# Conductance of a strip heater on an oxide film

## Model and conventions

I take an oxide film that fills $0<y<h$ and extends without limit in $x$, with $y$ measured downward from the top surface. A heater strip covers the part $|x|<w/2$ of the top surface. It is infinitely long in the third direction, so the problem is two-dimensional. My premises, which are also the range of validity of the results, are these:

1. The state is steady. The oxide obeys Fourier's law with a constant scalar conductivity $\kappa$, and no heat is generated in it.
2. The strip is isothermal at $T_s+\Delta T$, with $\Delta T>0$.
3. The substrate, at $y=h$, is isothermal at $T_s$.
4. The rest of the top surface is adiabatic. So are the faces of the metal that do not touch the oxide, so that the whole heater power enters the film.
5. The interfaces have no thermal resistance.

The temperature rise $\theta=T-T_s$ then satisfies $\nabla^2\theta=0$ in the film, with

$$\theta(x,0)=\Delta T\ \ (|x|<w/2),\qquad \partial_y\theta(x,0)=0\ \ (|x|>w/2),\qquad \theta(x,h)=0. \tag{1}$$

I require that $\theta$ be bounded, that $\theta$ and its gradient vanish as $|x|\to\infty$, and that the integral of $|\nabla\theta|^2$ over the film be finite. I write $Q$ for the heater power per unit length and define the conductance per unit length as $g=Q/\Delta T$. It has the unit of $\kappa$, W/(m K).

My elliptic integrals take the modulus $k$ as their argument:

$$F(\varphi,k)=\int_0^{\varphi}\frac{d\alpha}{\sqrt{1-k^2\sin^2\alpha}},\qquad K(k)=F(\pi/2,k). \tag{2}$$

I abbreviate $k'=\sqrt{1-k^2}$, $K=K(k)$ and $K'=K(k')$.

## Problem 1. The conductance as an invariant

*Express $g$ through $D=\iint|\nabla\theta|^2\,dx\,dy$. Show that the solution of (1) is unique, that $g\ge\kappa w/h$, and that a conformal map leaves $g$ unchanged.*

**Solution.** For a harmonic function, Green's first identity turns $D$ into the boundary integral of $\theta\,\partial_n\theta$, with $n$ the outward normal. The substrate contributes nothing because $\theta=0$ there, and the adiabatic surface contributes nothing because $\partial_n\theta=0$. On the strip $\theta=\Delta T$, and $\kappa\,\partial_n\theta=-\kappa\,\partial_y\theta$ is the heat flux entering the film. Hence $\kappa D=Q\,\Delta T$, or

$$g=\frac{\kappa D}{\Delta T^2}. \tag{3}$$

I apply the same identity to the difference of two solutions. The difference vanishes on strip and substrate and has zero normal derivative elsewhere, so its $D$ is zero. It is therefore a constant, and the substrate fixes that constant at zero.

For the bound I keep the part of $D$ that comes from $\partial_y\theta$ in the column $|x|<w/2$. Along each vertical line of this column $\theta$ falls by $\Delta T$, and the Cauchy–Schwarz inequality gives

$$\int_0^h(\partial_y\theta)^2\,dy\ \ge\ \frac{1}{h}\left(\int_0^h\partial_y\theta\,dy\right)^2=\frac{\Delta T^2}{h}.$$

Integration over the width gives $g\ge\kappa w/h$. I call $\kappa w/h$ the plate value.

Finally, let an analytic function $f(z)$ of $z=x+iy$ map the film one-to-one onto another region, each point carrying its temperature along. Harmonic functions stay harmonic and isothermal boundaries stay isothermal. Adiabatic boundaries stay adiabatic because angles are preserved. The map divides $|\nabla\theta|^2$ by $|f'|^2$ and multiplies the area element by $|f'|^2$, so $D$ and $g$ are unchanged. I may thus compute $g$ in any conformal image of the film.

## Problem 2. From the film to a half-plane

*Map the film onto the half-plane $\operatorname{Im}\zeta>0$ so that the strip lies symmetrically about the origin. Locate each part of the boundary.*

**Solution.** I introduce the scaled coordinate and the scaled half-width

$$s=\xi+i\eta=\frac{\pi z}{2h},\qquad \sigma=\frac{\pi w}{4h}.$$

The film is the band $0<\eta<\pi/2$, and the strip is the segment $|\xi|<\sigma$ of $\eta=0$. The function $e^{2s}$ maps this band one-to-one onto the upper half-plane. A Möbius transformation with real coefficients and positive determinant maps that half-plane onto itself, so I may choose

$$\zeta=\frac{e^{2s}-1}{e^{2s}+1}=\tanh s. \tag{4}$$

On the top surface $\zeta=\tanh\xi$, which runs from $-1$ to $1$. The edges of the strip go to $\zeta=\pm k$, where

$$k=\tanh\sigma=\tanh\frac{\pi w}{4h},\qquad k'=\frac{1}{\cosh\sigma}. \tag{5}$$

On the substrate $\zeta=\tanh(\xi+i\pi/2)=\coth\xi$, which covers the rest of the real axis. The boundary is now arranged as follows.

| Part of the boundary | Image on the real axis | Condition |
|---|---|---|
| strip | $\lvert\zeta\rvert<k$ | $\theta=\Delta T$ |
| free top surface | $k<\lvert\zeta\rvert<1$ | adiabatic |
| substrate | $\lvert\zeta\rvert>1$ | $\theta=0$ |

The two far ends of the film go to $\zeta=\pm1$. The substrate point below the centre of the strip goes to infinity.

## Problem 3. From the half-plane to a rectangle

*Map the half-plane onto a rectangle whose corners are the images of $\pm k$ and $\pm1$, and find its sides.*

**Solution.** The Schwarz–Christoffel theorem requires an exponent $-1/2$ at each point that is to become a right-angled corner. I therefore set

$$\Omega=u+iv=\int_0^{\zeta}\frac{dt}{\sqrt{(k^2-t^2)(1-t^2)}}, \tag{6}$$

with the root positive for $-k<t<k$ and continued through the upper half-plane. I follow the real axis from the origin to the right.

From $0$ to $k$ the integrand is real and positive. The substitution $t=k\sin\alpha$ gives

$$\int_0^k\frac{dt}{\sqrt{(k^2-t^2)(1-t^2)}}=K.$$

As I pass above $t=k$, the argument of $k-t$ changes from $0$ to $-\pi$, so the integrand gains a factor $i$ and $\Omega$ moves parallel to the imaginary axis. With $t^2=1-k'^2\sin^2\alpha$ I have $t^2-k^2=k'^2\cos^2\alpha$ and $1-t^2=k'^2\sin^2\alpha$. The length of this side is

$$\int_k^1\frac{dt}{\sqrt{(t^2-k^2)(1-t^2)}}=\int_0^{\pi/2}\frac{d\alpha}{\sqrt{1-k'^2\sin^2\alpha}}=K'.$$

Passing above $t=1$ brings a second factor $i$, so $\Omega$ moves back parallel to the real axis. With $t=1/\sin\alpha$ the distance covered is

$$\int_1^\infty\frac{dt}{\sqrt{(t^2-k^2)(t^2-1)}}=K.$$

The points $\zeta=0,\,k,\,1,\,\infty$ thus go to $\Omega=0,\,K,\,K+iK',\,iK'$. The negative real axis gives the mirror image, and the film becomes the rectangle $-K<u<K$, $0<v<K'$. The strip is its side $v=0$, the substrate is its side $v=K'$, and the two adiabatic surfaces are the sides $u=\pm K$.

## Problem 4. The conductance

*Solve for the temperature in the rectangle and obtain $g$. How does it depend on $w$ and $h$?*

**Solution.** The linear function

$$\theta=\Delta T\left(1-\frac{v}{K'}\right) \tag{7}$$

is harmonic, equals $\Delta T$ at $v=0$, vanishes at $v=K'$ and has no normal derivative on $u=\pm K$. It is also bounded. The far ends of the film go to the corners $\pm K+iK'$, where $\theta=0$. The chain rule applied to (4) and (6) gives

$$\frac{d\Omega}{dz}=\frac{\pi}{2h}\sqrt{\frac{1-\zeta^2}{k^2-\zeta^2}}, \tag{8}$$

which vanishes at $\zeta=\pm1$, so the gradient of $\theta$ in the film vanishes at the far ends too.

In the rectangle the gradient has the constant magnitude $\Delta T/K'$ over an area $2KK'$. Hence $D=2\,\Delta T^2K/K'$, which is finite. All requirements are met, and by Problem 1 the function (7) is the solution. Equation (3) now gives

$$\boxed{\,g=2\kappa\,\frac{K(k)}{K(k')},\qquad k=\tanh\frac{\pi w}{4h},\qquad k'=\sqrt{1-k^2}\,} \tag{9}$$

The geometry enters through the ratio $w/h$, so scaling both lengths by the same factor leaves $g$ unchanged. By (2), $K(k)$ increases with $k$. A larger $w/h$ raises $k$ and lowers $k'$, which raises the numerator of (9) and lowers its denominator. The conductance therefore increases with the width of the strip and decreases with the thickness of the film.

## Problem 5. Heat flux and temperature below the strip

*Find the heat flux at the strip and at the substrate, verify that each carries the power $g\,\Delta T$, and find the temperature on the axis $x=0$.*

**Solution.** I insert $\zeta=\tanh s$ and $k=\tanh\sigma$ in (8) and use

$$\tanh^2\sigma-\tanh^2s=\frac{\sinh^2\sigma-\sinh^2s}{\cosh^2\sigma\,\cosh^2s}.$$

The Cauchy–Riemann equations give $\partial_yv=\operatorname{Re}(d\Omega/dz)$. The downward flux $q=-\kappa\,\partial_y\theta$ is then

$$q=\frac{\pi\kappa\,\Delta T}{2hK'}\operatorname{Re}\frac{\cosh\sigma}{\sqrt{\sinh^2\sigma-\sinh^2s}}. \tag{10}$$

On the strip $s=\xi$ with $|\xi|<\sigma$, and the root is real and positive. The radicand has a simple zero at each edge, so the flux diverges there as the inverse square root of the distance, which is integrable. With $dx=(2h/\pi)\,d\xi$ and $t=\tanh\xi$,

$$\int_{-w/2}^{w/2}q\,dx=\frac{\kappa\,\Delta T}{K'}\int_{-k}^{k}\frac{dt}{\sqrt{(k^2-t^2)(1-t^2)}}=2\kappa\,\Delta T\,\frac{K}{K'}.$$

Beside the strip the root is imaginary and $q=0$, as (1) demands.

On the substrate $\sinh^2s=-\cosh^2\xi$. The same substitution gives $\sinh^2\sigma+\cosh^2\xi=\cosh^2\sigma\,(1-k^2t^2)/(1-t^2)$, and so

$$\int_{-\infty}^{\infty}q\,dx=\frac{\kappa\,\Delta T}{K'}\int_{-1}^{1}\frac{dt}{\sqrt{(1-t^2)(1-k^2t^2)}}=2\kappa\,\Delta T\,\frac{K}{K'}.$$

Both totals equal $g\,\Delta T$.

On the axis $\sinh^2s=-\sin^2\eta$. Since $\sinh^2\sigma+\sin^2\eta=\cosh^2\sigma-\cos^2\eta$, the last fraction in (10) becomes $(1-k'^2\cos^2\eta)^{-1/2}$. I integrate $q/\kappa$ from the depth $y$ to the substrate, where $\theta=0$, and substitute $\alpha=\pi/2-\eta$:

$$\frac{\theta(0,y)}{\Delta T}=\frac{F(\pi/2-\eta,\,k')}{K(k')},\qquad \eta=\frac{\pi y}{2h}. \tag{11}$$

This ratio falls from $1$ at the strip to $0$ at the substrate.

## Problem 6. Wide and narrow strips

*Find the behaviour of $K(k)$ and $K(k')$ as $k\to0$. Deduce the limits of (9) for $w\gg h$ and $w\ll h$.*

**Solution.** Expanding the integrand of (2) gives $K(k)=\pi/2+O(k^2)$. For the complementary integral I substitute $t=\cot\alpha$:

$$K(k')=\int_0^\infty\frac{dt}{\sqrt{(1+t^2)(k^2+t^2)}}=2\int_0^{\sqrt k}\frac{dt}{\sqrt{(1+t^2)(k^2+t^2)}}.$$

The second form follows because $t\to k/t$ exchanges the ranges below and above $\sqrt k$ and leaves the integral's form unchanged. In the remaining range $1\le1+t^2\le1+k$, so

$$\frac{2\operatorname{arsinh}(k^{-1/2})}{\sqrt{1+k}}\le K(k')\le2\operatorname{arsinh}(k^{-1/2}).$$

The upper bound is $\ln(4/k)+O(k)$, and the bounds differ by $O(k\ln(1/k))$. Therefore

$$K(k')=\ln\frac4k+O\!\left(k\ln\frac1k\right). \tag{12}$$

For a wide strip $\sigma$ is large and $k'=1/\cosh\sigma$ is the small modulus, so I exchange the roles of $k$ and $k'$. Then $K'=\pi/2+O(e^{-2\sigma})$, while $K$ equals $\ln(4\cosh\sigma)$, or $\sigma+\ln2$, up to terms of order $\sigma e^{-\sigma}$. Equation (9) tends to $(4\kappa/\pi)(\sigma+\ln2)$, which is

$$g_{\rm wide}=\kappa\left(\frac wh+\frac{4\ln2}{\pi}\right). \tag{13}$$

The difference $g-g_{\rm wide}$ vanishes as $w/h\to\infty$. The first term is the plate value. The second, 0.8825 times $\kappa$, is independent of the width and is the contribution of the two edges. It is equivalent to extending the plate on each side by $(2\ln2/\pi)h$, or 0.441 of the film thickness.

For a narrow strip $k=\sigma+O(\sigma^3)$, so $K\to\pi/2$ and $K'$ approaches $\ln(4/\sigma)$. The ratio of $g$ to

$$g_{\rm narrow}=\frac{\pi\kappa}{\ln(16h/\pi w)} \tag{14}$$

tends to $1$ as $w/h\to0$. I evaluate the three expressions at four ratios.

| $w/h$ | $g/\kappa$ from (9) | $g_{\rm narrow}/\kappa$ | $g_{\rm wide}/\kappa$ |
|---|---|---|---|
| 0.1 | 0.7992 | 0.7993 | 0.9825 |
| 0.3 | 1.1076 | 1.1094 | 1.1825 |
| 1 | 1.8755 | 1.9299 | 1.8825 |
| 3 | 3.8825 | 5.9360 | 3.8825 |

The narrow form is the closer one in the first two rows, and the wide form in the last two.

The scaled conductance $g/\kappa$ from (9) is plotted against $w/h$ on a logarithmic axis, together with the two limiting forms and the plate value. The full result follows the narrow form up to about $w/h$ = 0.3 and the wide form from about $w/h$ = 1 onward, so the two limits between them cover nearly the whole range. The plate value lies below it everywhere, by a gap that approaches the edge contribution of 0.8825 as the strip widens.

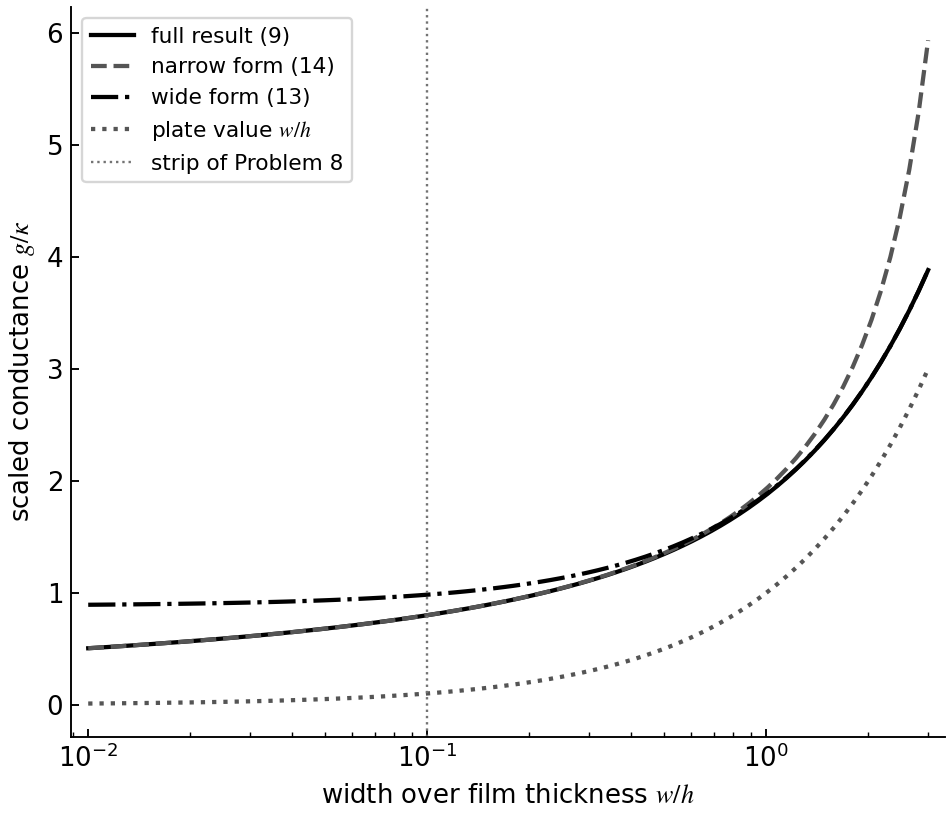

## Problem 7. The strip as a sum of line sources

*Find the temperature of a line source of strength $Q$ on the otherwise adiabatic top surface. Use it to interpret (14) and to obtain a second expression for (11).*

**Solution.** I try

$$\theta_{\rm line}=\frac{Q}{\pi\kappa}\ln\left|\coth\frac s2\right|=\frac{Q}{\pi\kappa}\operatorname{artanh}\frac{\cos\eta}{\cosh\xi}. \tag{15}$$

It is harmonic in the film, being the real part of an analytic function. It vanishes at $\eta=\pi/2$. It is even in $\eta$, so the top surface is adiabatic away from the origin. At a small distance $r$ from the origin it approaches $(Q/\pi\kappa)\ln(4h/\pi r)$. The radial flux is then $Q/\pi r$, and a half-circle of length $\pi r$ passes the power $Q$, as required.

At $r=w/4$ this small-distance form equals $Q/g_{\rm narrow}$. In the narrow limit the strip thus has the conductance of an isothermal half-cylinder of radius $w/4$ set into the surface.

Now I place a line source of strength $q\,dx$ on each element of the strip, with $q$ from (10). The sum vanishes on the substrate and has the same flux through the top surface as (7), so the uniqueness argument of Problem 1 makes the two equal. The substitution $\sinh\xi=\sinh\sigma\sin\alpha$ turns $q\,dx$ into $(\kappa\,\Delta T/K')(\cosh\sigma/\cosh\xi)\,d\alpha$. On the axis the two halves of the strip contribute equally, and

$$\frac{\theta(0,y)}{\Delta T}=\frac{2}{\pi K'}\int_0^{\pi/2}\frac{\cosh\sigma}{\cosh\xi}\operatorname{artanh}\frac{\cos\eta}{\cosh\xi}\,d\alpha. \tag{16}$$

## Problem 8. A narrow tungsten strip

*A tungsten strip of width $w$ = 0.5 µm lies on $h$ = 5 µm of oxide. For the oxide take an assumed model conductivity $\kappa$ = 1.4 W/(m K). Find $g$ and compare it with the limiting forms. Find the temperature rise when a length $L$ = 200 µm dissipates $P$ = 10 mW.*

**Solution.** I model the tungsten as the isothermal strip of premises 2 and 4, so no property of the metal enters. I treat the length $L$ as a section of the infinite strip, so that $Q=P/L$. The ratios $g/\kappa$ follow from the geometry, while the conductances and temperatures rest on the assumed $\kappa$ and are those of the model.

The ratio $w/h$ is 0.10, which gives $\sigma$ = 0.07854, $k$ = 0.07838 and $k'$ = 0.9969. The complete integrals are $K$ = 1.5732 and $K'$ = 3.9370. As a check on the solution I evaluate (16) by quadrature at $y=0$ and obtain 1.00000, where the boundary condition requires $1$.

Equation (9) gives $g/\kappa$ = 0.7992, so $g$ = 1.12 W/(m K). The section has the conductance $gL$ = 0.224 mW/K. The temperature rise $\Delta T=P/(gL)$ from each expression is as follows.

| Expression | $g/\kappa$ | $\Delta T$ (K) |
|---|---|---|
| full result (9) | 0.7992 | 44.69 |
| narrow form (14) | 0.7993 | 44.68 |
| wide form (13) | 0.9825 | 36.35 |
| plate value | 0.1000 | 357.14 |

The narrow form exceeds $g$ by 0.013 percent and the wide form by 23 percent. The plate value falls short of $g$ by a factor of 7.99.

## Problem 9. The same strip as a phase shifter

*A waveguide of the same length $L$ runs parallel to this strip, at a depth $d$ = 1 µm below its centre. The vacuum wavelength is $\lambda$ = 1.55 µm. The effective index of the model waveguide rises linearly with temperature, with an assumed coefficient $\beta$ = 2.0 × 10⁻⁴ per kelvin. Find the power $P_\pi$ for a phase shift of $\pi$, and the saving that a narrower strip can bring.*

**Solution.** I take the waveguide as a point of the cross-section that does not disturb the temperature field, and I hold its length fixed. Its temperature rise is $\theta_d=\theta(0,d)$, and its phase shift is $2\pi\beta\theta_dL/\lambda$. A shift of $\pi$ needs $\theta_d=\lambda/(2\beta L)$, which is 19.4 K.

With $\eta_d=\pi d/2h$, equation (11) gives $\theta_d/\Delta T$ = 0.4650, and the sum of line sources (16) gives 0.4650. The strip must therefore stand 41.7 K above the substrate. When I multiply this rise by $gL$, both $L$ and $K'$ cancel:

$$P_\pi=\frac{\kappa\lambda}{\beta}\,\frac{K(k)}{F(\pi/2-\eta_d,\,k')}. \tag{17}$$

For the model heater $P_\pi$ = 9.32 mW.

Narrowing the strip at fixed $h$ and $d$ lowers $K(k)$. It also raises $k'$ and with it $F(\pi/2-\eta_d,k')$, so $P_\pi$ falls monotonically. Since $F(\varphi,1)=\operatorname{artanh}(\sin\varphi)$, its limit for $w\to0$ is

$$P_{\pi,0}=\frac{\pi\kappa\lambda}{2\beta\operatorname{artanh}(\cos\eta_d)},$$

which is the power that the line source (15) needs. Here $P_{\pi,0}$ = 9.25 mW. The strip's temperature rise $P_\pi/(gL)$, in contrast, grows without bound as $w\to0$, because $g$ tends to zero by (14). Halving the width lowers $P_\pi$ by 0.61 percent and takes that rise from 41.7 K to 48.7 K.

Within this model, the 0.5 µm tungsten strip on 5 µm of oxide has $g$ = 1.12 W/(m K) and shifts the phase by $\pi$ with 9.32 mW. Any further narrowing saves less than one percent of that power.